# Worked problem: discrete tiers versus a uniform solid in a twelve-high DRAM stack

## Problem

A model DRAM stack has $N=$ 12 identical tiers and is cooled through one face. Counting from that face, each tier consists of a bonding layer, a die, and a circuit layer on the far side of the die. The circuit layer is a sheet of zero thickness that releases the power $P$ uniformly over the area $A$.

The premises are:

- The state is steady and the conductivities do not depend on temperature.
- The side walls and the face opposite the sink are adiabatic, so heat flows along the stacking direction $z$.
- The cooled face, $z=0$, is held at the sink temperature $T_s$.
- The conductivity of the bonding layer is an effective value that includes its contact resistances.

The dimensions and conductivities are assumed, so the numerical results belong to this model stack.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Die area | $A$ | 100 mm² | assumed |
| Die thickness | $t_d$ | 40 µm | assumed |
| Die conductivity | $k_d$ | 120 W/(m K) | assumed |
| Bonding layer thickness | $t_b$ | 10 µm | assumed |
| Bonding layer conductivity | $k_b$ | 0.5 W/(m K) | assumed |
| Power per tier | $P$ | 1.5 W | given |
| Sink temperature | $T_s$ | 335 K | given |
| Temperature limit | $T_\mathrm{lim}$ | 358 K | given |

**(a)** Find the temperature of each circuit layer and the peak rise above the sink.

**(b)** Replace the stack by a uniformly heated solid with the same height, total power and end-to-end thermal resistance. Find its peak rise.

**(c)** Find the error of this replacement and explain its origin.

**(d)** Find the largest power per tier that each description allows.

**(e)** Modify the uniform solid so that it gives the peak of the discrete stack.

**(f)** Find the error of the solid in (b) when a cooler with an assumed area-specific resistance $R_c=$ 50 mm² K/W lies between the cooled face and the sink.

## Solution

### Conventions

A rise is written $\theta=T-T_s$. Heat fluxes are counted positive toward the sink. Resistances are area-specific, so a flux multiplied by a resistance is a temperature difference.

The pitch is $p=t_d+t_b=$ 50 µm and the height is $H=Np=$ 600 µm. Circuit layer $n$, with $n=1,\dots,N$, lies at $z=np$. Link $n$ is the material between $z=(n-1)p$ and $z=np$. Every link, including the one that touches the sink, contains one die and one bonding layer in series:

$$R=\frac{t_d}{k_d}+\frac{t_b}{k_b}.$$

With the data, $R=$ 0.33 mm² K/W + 20.00 mm² K/W = 20.33 mm² K/W.

Each tier supplies the flux $q=P/A=$ 0.0150 W/mm². The temperature scale of the problem is therefore

$qR=$ 0.0150 W/mm² × 20.33 mm² K/W = 0.305 K.

### (a) Discrete tiers

No heat leaves through the far face, so link $j$ carries the heat of tiers $j$ to $N$, a flux $(N-j+1)q$. With $\theta_0=0$ at the sink, the temperature step across it is

$$\theta_j-\theta_{j-1}=(N-j+1)\,qR .$$

Adding the steps from $j=1$ to $n$ gives

$$\theta_n=qR\left[n(N+1)-\frac{n(n+1)}{2}\right]=qR\,\frac{n(2N+1-n)}{2}. \tag{1}$$

Every step is positive, so the peak lies in the tier farthest from the sink:

$$\theta_N=qR\,\frac{N(N+1)}{2}. \tag{2}$$

For twelve tiers, $\theta_N=$ 78 × 0.305 K = 23.79 K. The peak temperature is 358.79 K.

### (b) Uniform solid

Equal end-to-end resistance requires $H/k_\mathrm{eff}=NR$, and equal power requires $gH=Nq$, where $g$ is the power per unit volume. Hence

$k_\mathrm{eff}=p/R=$ 2.46 W/(m K) and $g=q/p=$ 0.300 W/mm³.

Fourier's law and energy conservation give, for the rise $\theta_h(z)$ of this homogenised solid,

$$k_\mathrm{eff}\,\frac{d^2\theta_h}{dz^2}=-g,\qquad \theta_h(0)=0,\qquad \left.\frac{d\theta_h}{dz}\right|_{z=H}=0 .$$

One integration gives the flux toward the sink, $k_\mathrm{eff}\,d\theta_h/dz=g(H-z)$. A second integration, with $g/k_\mathrm{eff}=qR/p^2$, gives

$$\theta_h(z)=\frac{g}{k_\mathrm{eff}}\left(Hz-\frac{z^2}{2}\right)=qR\left[N\frac{z}{p}-\frac12\left(\frac{z}{p}\right)^2\right]. \tag{3}$$

The maximum lies at the adiabatic face:

$$\theta_h(H)=qR\,\frac{N^2}{2}. \tag{4}$$

Thus $\theta_h(H)=$ 72 × 0.305 K = 21.96 K, and the peak temperature is 356.96 K.

### (c) The error and its origin

Subtracting (3) at $z=np$ from (1) leaves

$$\theta_n-\theta_h(np)=\frac{n}{2}\,qR . \tag{5}$$

The uniform solid is too cold at every circuit layer, and the deficit grows linearly with distance from the sink:

| Tier $n$ | Discrete rise (K) | Uniform rise (K) | Deficit (K) |
|---|---|---|---|
| 2 | 7.015 | 6.710 | 0.305 |
| 4 | 12.810 | 12.200 | 0.610 |
| 6 | 17.385 | 16.470 | 0.915 |
| 8 | 20.740 | 19.520 | 1.220 |
| 10 | 22.875 | 21.350 | 1.525 |
| 12 | 23.790 | 21.960 | 1.830 |

At the peak the deficit is $NqR/2$. As a fraction of the discrete peak rise it is

$$\boxed{\;\frac{\theta_N-\theta_h(H)}{\theta_N}=\frac{NqR/2}{N(N+1)\,qR/2}=\frac{1}{N+1}\;} \tag{6}$$

Both $q$ and $R$ cancel, and no expansion in $N$ was made, so (6) holds for every $N\ge1$ under the stated premises. For twelve tiers the deficit is 1.83 K, which is 1/13, or 7.69 %, of the rise. At fixed $q$ and $R$, adding tiers lowers the fraction but increases the deficit in kelvin.

The error comes from the position of the sources. The uniform solid spreads the heat of sheet $n$ over link $n$, which moves it on average half a pitch toward the sink. The flux $g(H-z)$, averaged over link $n$, is $(N-n+\tfrac12)q$, whereas the discrete stack carries $(N-n+1)q$ there. Each link therefore lacks a flux $q/2$ and a temperature step $qR/2$. The first $n$ links together give (5).

The uniform solid falls further below the circuit layers with every tier and ends 1.83 K too low, under the allowed rise $T_\mathrm{lim}-T_s=$ 23 K that the last two tiers exceed. The plot shows the discrete rises (1) as points and the uniform profile (3) as a curve against the distance $z$ from the cooled face, for $N=$ 12 and $qR=$ 0.305 K.

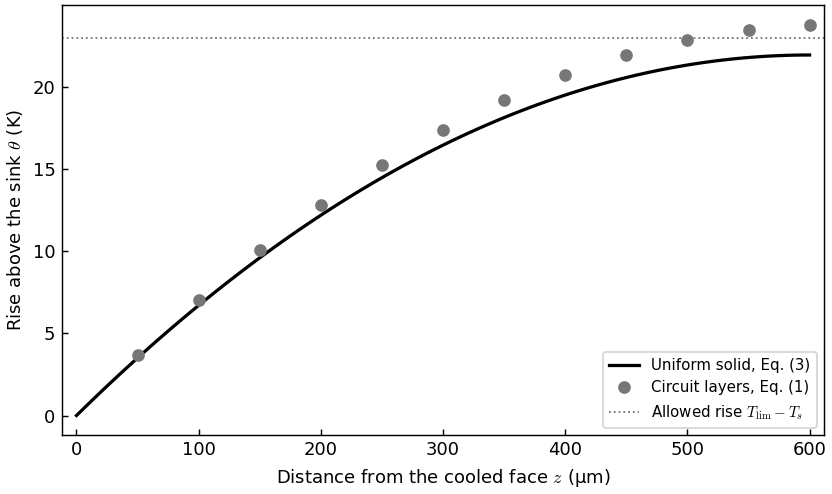

### (d) Allowed power

The allowed rise is $\Delta T=T_\mathrm{lim}-T_s=$ 23 K. At 1.5 W per tier the uniform solid stays below the limit, while the discrete stack exceeds it by 0.79 K.

Setting (2) and (4) equal to $\Delta T$, with $q=P/A$, gives the discrete and homogenised power limits

$$P_d=\frac{2A\,\Delta T}{R\,N(N+1)},\qquad P_h=\frac{2A\,\Delta T}{R\,N^2}.$$

Their values are $P_d=$ 1.45 W and $P_h=$ 1.57 W per tier. Since $P_h/P_d=1+1/N$, the uniform solid overstates the allowed power by the fraction $1/N$, here 8.33 %. A discrete stack run at $P_h$ exceeds the limit by $\Delta T/N=$ 1.92 K.

### (e) Centring the solid on the sources

Shift the solid by half a pitch, so that it occupies $p/2\le z\le H+p/2$ and each sheet lies at the centre of the slice that receives its heat. Join the solid to the sink through an unheated resistance $R/2$. This resistance carries the whole flux $Nq$, so the shifted profile is

$$\theta_c(z)=\frac{NqR}{2}+\theta_h\!\left(z-\frac p2\right).$$

Its maximum, at $z=H+p/2$, is

$$\frac{NqR}{2}+\frac{N^2qR}{2}=qR\,\frac{N(N+1)}{2},$$

which equals the discrete peak (2). At the circuit layers, (3) gives

$$\theta_c(np)=qR\left[Nn-\frac{n^2}{2}+\frac n2-\frac18\right]=\theta_n-\frac{qR}{8}.$$

For the model stack the added resistance is 10.17 mm² K/W. The peak rise becomes 23.79 K, and the remaining deficit at each circuit layer is 0.0381 K, independent of $n$ and $N$.

### (f) With a cooler

The cooler carries the flux $Nq$ in both descriptions. It raises every temperature in the stack by $NqR_c=$ 9.00 K, so the peak rises become 32.79 K for the discrete tiers and 30.96 K for the uniform solid of (b). The deficit remains $NqR/2$, and its share of the total rise above the sink is

$$\frac{NqR/2}{N(N+1)\,qR/2+NqR_c}=\frac{1}{N+1+2R_c/R}.$$

With $R_c/R=$ 2.46 this share is 5.58 %. The cooler lowers the relative error from 7.69 % to 5.58 %, while the uniform solid still places the hottest tier 1.83 K too low.